# Does a glass vibration have to ring forever?

**Student:** I want to attack this formula for the thermal conductivity of amorphous silicon:

$$k=\frac1V\sum_i C_iD_i,\qquad D_i=\frac{\pi V^2}{3\hbar^2\omega_i^2}\sum_{j\neq i}|\mathbf S_{ij}|^2\,\delta(\omega_i-\omega_j).$$

A real vibration decays. Where does the formula assume that it doesn't?

**Lecturer:** In the delta function. Fix the conventions first. The glass is isotropic with volume $V$, $\mathbf S$ is the heat current per volume, $n(\omega)=1/(e^{\hbar\omega/k_BT}-1)$, $n_i=n(\omega_i)$, and $C_i=\hbar\omega_i\,\partial n_i/\partial T$. With $\beta=1/k_BT$, Kubo's formula reads

$$k=\frac{V}{3T}\int_0^\infty\!dt\int_0^\beta\!d\lambda\,\langle \mathbf S(-i\hbar\lambda)\cdot\mathbf S(t)\rangle .$$

**Student:** Then I need the current in terms of modes.

**Lecturer:** Let $q_a$ and $p_a$ be mass-weighted displacements and momenta, $\mathbf R_a$ the rest position of the atom to which component $a$ belongs, and $\Phi_{ab}$ the dynamical matrix. Give each component the energy $\tfrac12p_a^2+\tfrac12\sum_b q_a\Phi_{ab}q_b$. The time derivative of $\sum_a\mathbf R_aE_a$ is then

$$V\mathbf S=\tfrac12\sum_{ab}(\mathbf R_a-\mathbf R_b)\Phi_{ab}\,q_ap_b=\sum_{i<j}\mathbf A_{ij}\,(Q_iP_j-Q_jP_i),$$

where $Q_i,P_i$ are normal coordinates and momenta, and $\mathbf A_{ij}$ is real and antisymmetric. Hence $\mathbf A_{ii}=0$, which is why the sum has $j\neq i$. In ladder operators, the coefficient of $a_i^\dagger a_j$ is

$$\mathbf S_{ij}=-\frac{i\hbar(\omega_i+\omega_j)}{2V\sqrt{\omega_i\omega_j}}\,\mathbf A_{ij}.$$

The terms $a_ia_j$ and $a_i^\dagger a_j^\dagger$ have the same form with $\omega_i+\omega_j$ replaced by $\omega_i-\omega_j$, up to sign.

## Where the assumption enters

**Student:** Now the time dependence.

**Lecturer:** In a harmonic solid, $a_i^\dagger a_j$ acquires the factor $e^{i(\omega_i-\omega_j)t}$ and nothing else. The thermal average and the $\lambda$ integral give it the weight

$$w_{ij}=\frac{n_i-n_j}{\hbar(\omega_j-\omega_i)} .$$

Adding the pairs $(i,j)$ and $(j,i)$ turns the exponential into a cosine, and its time integral is $\pi\delta(\omega_i-\omega_j)$. On the delta function, $w_{ij}$ becomes $-\partial n_i/\partial(\hbar\omega_i)=C_iT/(\hbar^2\omega_i^2)$, and your formula follows. The terms $a_ia_j$ would need $\omega_i+\omega_j=0$, so they drop out.

The assumption is therefore that two modes keep their relative phase for an infinite time.

**Student:** In a finite block without degenerate modes, no $\omega_j$ equals $\omega_i$. Your delta function gives zero.

**Lecturer:** The limit $V\to\infty$ comes first. The function

$$B_i(\omega)=\sum_j|\mathbf A_{ij}|^2\,\delta(\omega-\omega_j)$$

is then taken as smooth, and the sum over $j$ becomes an integral over it. Infinite lifetime comes second.

## Dropping it

**Student:** Then let the modes decay.

**Lecturer:** Take this premise: every pair correlation is multiplied by $e^{-\Gamma t}$, with one rate $\Gamma$. If each amplitude decays independently at rate $\gamma$, then $\Gamma=2\gamma$. Frequencies, equal-time weights and the current operator stay harmonic.

**Student:** Anharmonic forces change those too. You are dropping half an assumption.

**Lecturer:** I am dropping the infinite lifetime, and the result is the correction for that alone. The time integral becomes

$$\int_0^\infty e^{-\Gamma t}\cos(\Delta t)\,dt=\frac{\Gamma}{\Gamma^2+\Delta^2}.$$

**Student:** Then the $a_ia_j$ terms no longer vanish. They get $\Gamma/[\Gamma^2+(\omega_i+\omega_j)^2]$, which is also of first order in $\Gamma$.

**Lecturer:** Correct, so they must be kept. Their weight is $(1+n_i+n_j)/[\hbar(\omega_i+\omega_j)]$. Since $n(-\omega)=-1-n(\omega)$, they are what the resonant expression gives for a partner at frequency $-\omega_j$. Extend $B_i$ evenly to negative $\omega$ and define

$$F_i(\omega)=B_i(\omega)\,\frac{(\omega_i+\omega)^2}{4\omega_i\omega}\,\frac{n(\omega_i)-n(\omega)}{\hbar(\omega-\omega_i)},\qquad \varphi(\Delta)=\frac{F_i(\omega_i+\Delta)}{F_i(\omega_i)} .$$

Each pair's contribution is shared equally between its two modes. Then $k=V^{-1}\sum_iC_iD_i(\Gamma)$ still holds, with

$$\frac{D_i(\Gamma)}{D_i(0)}=\frac1\pi\int_{-\infty}^{\infty}\varphi(\Delta)\,\frac{\Gamma}{\Gamma^2+\Delta^2}\,d\Delta .$$

**Student:** Expand in $\Gamma$. I would expect $\Gamma^2\varphi''(0)$.

**Lecturer:** The tails of the Lorentzian fall as $\Gamma/\Delta^2$, which is linear in $\Gamma$. Subtract $\varphi(0)=1$, whose Lorentzian average is 1, and combine $\Delta$ with $-\Delta$:

$$\frac{D_i(\Gamma)}{D_i(0)}-1=\frac{\Gamma}{\pi}\int_0^\infty\frac{\varphi(\Delta)+\varphi(-\Delta)-2}{\Gamma^2+\Delta^2}\,d\Delta .$$

Let $\varphi$ be bounded and twice differentiable at zero. The numerator is then of order $\Delta^2$ at small $\Delta$ and bounded at large $\Delta$, so $\Gamma$ may be set to zero in the denominator. The first correction is

$$\boxed{\;\frac{\delta D_i}{D_i}=\frac{\Gamma}{\pi}\int_0^\infty\frac{\varphi(\Delta)+\varphi(-\Delta)-2}{\Delta^2}\,d\Delta\;}$$

## Which sign?

**Student:** Damping shortens the motion, so this must be negative.

**Lecturer:** Test that on $\varphi=(1+c\,\Delta^2/\sigma^2)\,e^{-\Delta^2/2\sigma^2}$ with $c\ge0$. The boxed integral gives

$$\frac{\delta D_i}{D_i}=\sqrt{\frac2\pi}\,(c-1)\,\frac{\Gamma}{\sigma}.$$

For $c>1$ the diffusivity rises.

**Student:** Because the mode sits in a dip of $\varphi$, and broadening lets it reach stronger partners?

**Lecturer:** A dip is not enough. Near zero, $\varphi\approx1+(c-\tfrac12)\Delta^2/\sigma^2$, so there is a dip for every $c>\tfrac12$. Between $c=\tfrac12$ and $c=1$ the mode sits in a dip and its diffusivity still falls. The whole of $\varphi$ decides the sign.

**Student:** Show me that in time, where my argument came from.

**Lecturer:** The cosine transform of $\varphi$ is proportional to

$$K(t)=(1+c-c\,\sigma^2t^2)\,e^{-\sigma^2t^2/2},$$

and damping multiplies it by $e^{-\Gamma t}$. To first order,

$$\frac{\delta D_i}{D_i}=-\Gamma\,\frac{\int_0^\infty tK\,dt}{\int_0^\infty K\,dt}=-\sqrt{\frac2\pi}\,(1-c)\,\frac\Gamma\sigma .$$

For $c=0$, $K$ is positive and your argument holds. For $c>0$, $K$ has a negative tail at late times. Damping suppresses that tail too, and for $c>1$ this gain outweighs the loss.

## The size at 300 K

**Student:** Now put in amorphous silicon.

**Lecturer:** I use a model glass in its place, at 300 K. Its parameters are assumed, so the numbers belong to the model. The density of modes is taken as proportional to $\omega^2$, and $|\mathbf A_{ij}|^2$ as proportional to $e^{-(\omega_i-\omega_j)^2/2\sigma^2}$. The assumed values are:

| Quantity | Assumed value |
|---|---|
| mode quantum $\hbar\omega_i$ | 35 meV |
| coupling width $\hbar\sigma$ | 8 meV |
| decay rate $\hbar\Gamma$ | 0.3 meV |

**Student:** Your $\varphi$ isn't a pure Gaussian then. The density of modes, the current factor and the thermal weight all vary with $\omega_j$.

**Lecturer:** Put $u=\Delta/\omega_i$ and $q=\hbar\omega_i/2k_BT$. For positive partner frequencies, $\varphi=P(u)\,e^{-\Delta^2/2\sigma^2}$ with

$$P(u)=(1+u)\left(1+\frac u2\right)^2\frac{\sinh qu}{qu}\,\frac{\sinh q}{\sinh[q(1+u)]} .$$

The term linear in $u$ cancels between $\Delta$ and $-\Delta$. The coefficient of $u^2$ is

$$s(q)=(q\coth q-1)^2+\frac14-\frac{q^2}{3}.$$

This is the earlier example with $c=s\,\sigma^2/\omega_i^2$. Through that order in $\sigma/\omega_i$,

$$\frac{\delta D_i}{D_i}=-\sqrt{\frac2\pi}\,\frac\Gamma\sigma\left[1-\frac{\sigma^2}{\omega_i^2}\,s(q)\right].$$

**Student:** And the $a_ia_j$ terms that I insisted on?

**Lecturer:** Their squared current factor is of order $\sigma^2/\omega_i^2$, the Lorentzian is about $\Gamma/4\omega_i^2$, and partners lie within a range of order $\sigma$. At fixed $q$ the product scales as $\Gamma\sigma^3/\omega_i^4$, smaller than the leading $\Gamma/\sigma$ by $(\sigma/\omega_i)^4$. That is beyond the order kept. Continuing the Gaussian below zero frequency adds terms that carry the factor $e^{-\omega_i^2/2\sigma^2}$.

**Student:** Numbers, please.

**Lecturer:** Here $q=$ 0.677 and $s=$ 0.119. The first correction lowers $D_i$ by 2.97 percent.

**Student:** You expanded twice, in $\Gamma$ and in $\sigma/\omega_i$. I don't trust it yet.

**Lecturer:** Then integrate the Lorentzian against the full $P(u)$ and the Gaussian over positive partner frequencies, with no expansion. The drop is 2.91 percent. The $a_ia_j$ terms, integrated separately, give back 7.5 × 10⁻⁴ percent of $D_i$.

The first correction and the full integral over positive partner frequencies are compared here as $\hbar\Gamma$ grows, with $\hbar\omega_i=$ 35 meV, $\hbar\sigma=$ 8 meV and a temperature of 300 K held fixed. The two curves merge at weak damping. At stronger damping the full integral bends below the straight line, so the first correction overstates the drop.

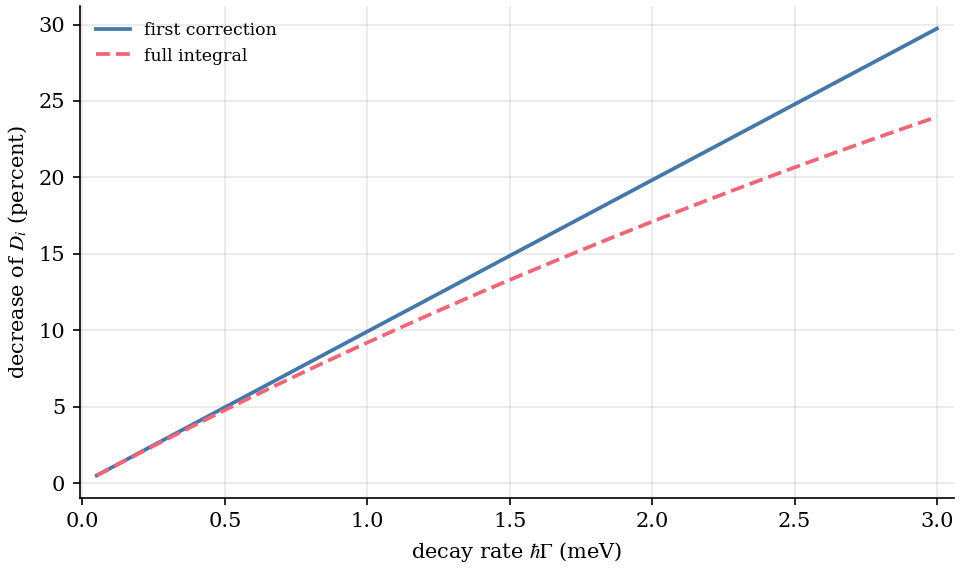

**Student:** That is one mode. The conductivity sums over all of them.

**Lecturer:** From $k=V^{-1}\sum_iC_iD_i$,

$$\frac{\delta k}{k}=\frac{\sum_iC_iD_i\,(\delta D_i/D_i)}{\sum_iC_iD_i},$$

an average with non-negative weights. The leading term $-\sqrt{2/\pi}\,\Gamma/\sigma$ contains neither $\omega_i$ nor $T$ explicitly. If the modes that carry the heat share $\Gamma$ and $\sigma$ and satisfy $\sigma\ll\omega_i$, then $k$ falls by that same fraction to leading order, here 2.99 percent.

**Student:** So how much damping would make the correction matter?

**Lecturer:** It is linear in $\Gamma$. With the other parameters fixed, the first correction for this mode reaches one tenth at $\hbar\Gamma=$ 1.01 meV. The comparison that matters is the decay rate against the frequency range $\sigma$ over which the current couples modes. The harmonic formula is the limit $\Gamma/\sigma\to0$, taken after $V\to\infty$.